## Equilibrium thickness of a strained wetting layer: a model of Cu on the basal plane of Ru

**Lecturer:** Here is the problem. Copper of nominal thickness $H$ = 2 nm (volume per substrate area) is deposited on the basal plane of Ru. In our model the substrate is rigid and does not mix with the copper, and entropy is left out. Atoms pass freely between relaxed islands and a flat, (111)-oriented wetting layer of continuously variable thickness $h$.

The layer is linearly elastic and stretched equally in all in-plane directions by an assumed misfit $e$ = 0.05. Its surface and interface energies together exceed their thick-layer value by $A\exp(-h/l)$ per area, with assumed values $A$ = 1 J/m² and $l$ = 0.25 nm. Use the compiled room-temperature constants of bulk Cu (Blaschke): $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa.

Find (a) the layer's strain energy per volume, (b) its equilibrium thickness, and (c) the share of copper in islands and the energy released in forming them from a flat film.

**Student:** For (a), why not just $\tfrac12 C_{11}e^2$?

**Lecturer:** That describes strain along one cube axis with the other two clamped. Our layer is stretched in two directions and free along its normal $\mathbf n=(1,1,1)/\sqrt3$. Call the normal strain $e+3\eta$. In the cube axes the strain tensor is $\varepsilon_{ij}=e\,\delta_{ij}+3\eta\,n_in_j$, with diagonal entries $e+\eta$ and off-diagonal entries $\eta$. The energy per volume of a cubic crystal is

$$w=\tfrac12C_{11}\sum_i\varepsilon_{ii}^2+\sum_{i<j}\left(C_{12}\varepsilon_{ii}\varepsilon_{jj}+2C_{44}\varepsilon_{ij}^2\right)=\tfrac{3}{2}K(e+\eta)^2+6C_{44}\eta^2,$$

where $K=C_{11}+2C_{12}$. The free surface lets $\eta$ minimise $w$. Setting $\partial w/\partial\eta=0$ gives $K(e+\eta)+4C_{44}\eta=0$, so $\eta=-Ke/(K+4C_{44})$, and therefore

$$w=Me^2,\qquad M=\frac{6KC_{44}}{K+4C_{44}}.$$

**Student:** You have lost the factor one half.

**Lecturer:** The in-plane stress is $Me$, and each of the two in-plane directions contributes $\tfrac12Me^2$. With $K$ = 410.7 GPa,

$M$ = 6 × (410.7 GPa) × (75.7 GPa)/(713.5 GPa) = 261 GPa.

Since 1 Pa = 1 J/m³, we have $w$ = 6.54 × 10⁸ J/m³.

**Student:** For (b), relaxed islands store no strain energy, but they have surfaces and cover part of the layer. You can't drop that.

**Lecturer:** We take the limit of large islands. For islands of fixed shape and linear size $L$, the number per area scales as $(H-h)/L^3$. Their surface area and footprint per substrate area then scale as $(H-h)/L$, which vanishes as $L\to\infty$. Up to a constant, the energy per area is then

$$F(h)=A\exp(-h/l)+wh,\qquad 0\le h\le H.$$

**Student:** Then I set the two terms equal and solve for $h$.

**Lecturer:** Equilibrium requires that moving a little copper between islands and layer leave the energy unchanged to first order. That is a condition on the slope,

$$F'(h)=w-\frac Al\exp(-h/l).$$

Where your two terms are equal, the slope is $w(1-h/l)$, so the energy can still fall unless $h$ happens to equal $l$. Setting $F'=0$ instead gives

$$\boxed{h_*=l\ln\frac{A}{lMe^2}}$$

Because $F''=(A/l^2)\exp(-h/l)>0$, this is the single minimum.

**Student:** Your logarithm can be negative, or demand more copper than we deposited.

**Lecturer:** Then the minimum lies at an end of the allowed interval. If $A\le lw$, the slope is positive for all $h>0$, and no wetting layer remains. If $H\le h_*$, the energy falls all the way to $h=H$, and no islands form. Coexistence requires $A>lw$ and $H>h_*$. Here

$lw$ = (2.50 × 10⁻¹⁰ m) × (6.54 × 10⁸ J/m³) = 0.163 J/m²,

so $A/(lw)$ = 6.12, and

$h_*$ = (0.25 nm) × ln(6.12) = **0.453 nm**.

Both conditions hold. This thickness rests on the assumed $e$, $A$ and $l$, so it is the model's value.

The falling wetting term and the rising strain term add up to a single minimum of $F$ at $h_*$ = 0.453 nm, where their slopes cancel, to the right of the point where the two terms are equal. The curves run from the bare substrate to the flat film, $h=H$ = 2 nm, for $e$ = 0.05, $A$ = 1 J/m² and $l$ = 0.25 nm.

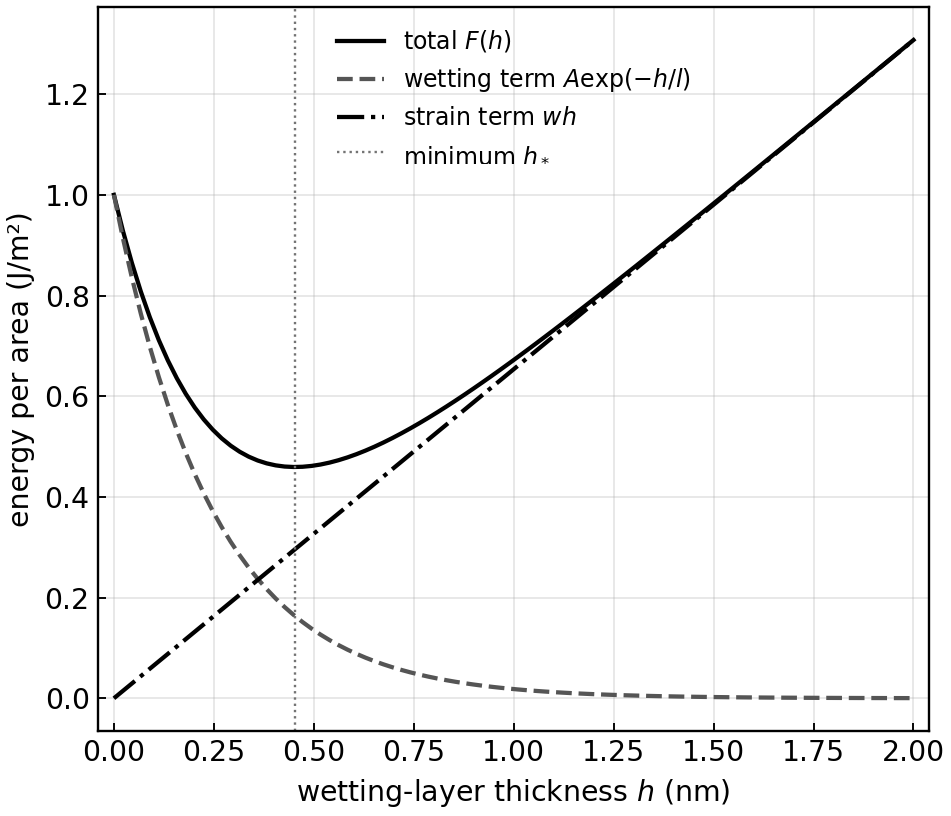

**Student:** Surely depositing more copper thickens the layer.

**Lecturer:** $H$ is absent from the slope, so everything beyond $h_*$ goes into islands. For (c), their share is $1-h_*/H$ = 77.4 %. Using $A\exp(-h_*/l)=lw$, the energy released is

$$F(H)-F(h_*)=A\exp(-H/l)+w(H-h_*-l),$$

which comes to 0.848 J/m².

**Student:** What if the islands keep some strain?

**Lecturer:** Let them store $rw$ per volume, with constant $r$ and $0\le r<1$. This adds $rw(H-h)$ to $F$ and replaces $w$ by $(1-r)w$ in the slope. As long as islands remain, that is, for $H>h_*-l\ln(1-r)$, the layer thickens by $-l\ln(1-r)$, or 0.0558 nm for an assumed $r$ = 0.2.

**Student:** I still object to a continuous $h$. Copper comes in atomic layers.

**Lecturer:** Then restrict $h$ to whole layers of assumed spacing $d$ = 0.2 nm, with fully relaxed islands again. Each layer costs $wd$ = 0.131 J/m² in strain energy. The $k$th layer lowers the wetting energy by

$$A\exp[-(k-1)d/l]\,\left[1-\exp(-d/l)\right],$$

which decreases with $k$. The second layer gains 0.247 J/m², more than its cost, while the third gains 0.111 J/m², less than its cost. The layered model therefore keeps two atomic layers, 0.40 nm, the whole number of layers nearest to the continuous result of 0.453 nm.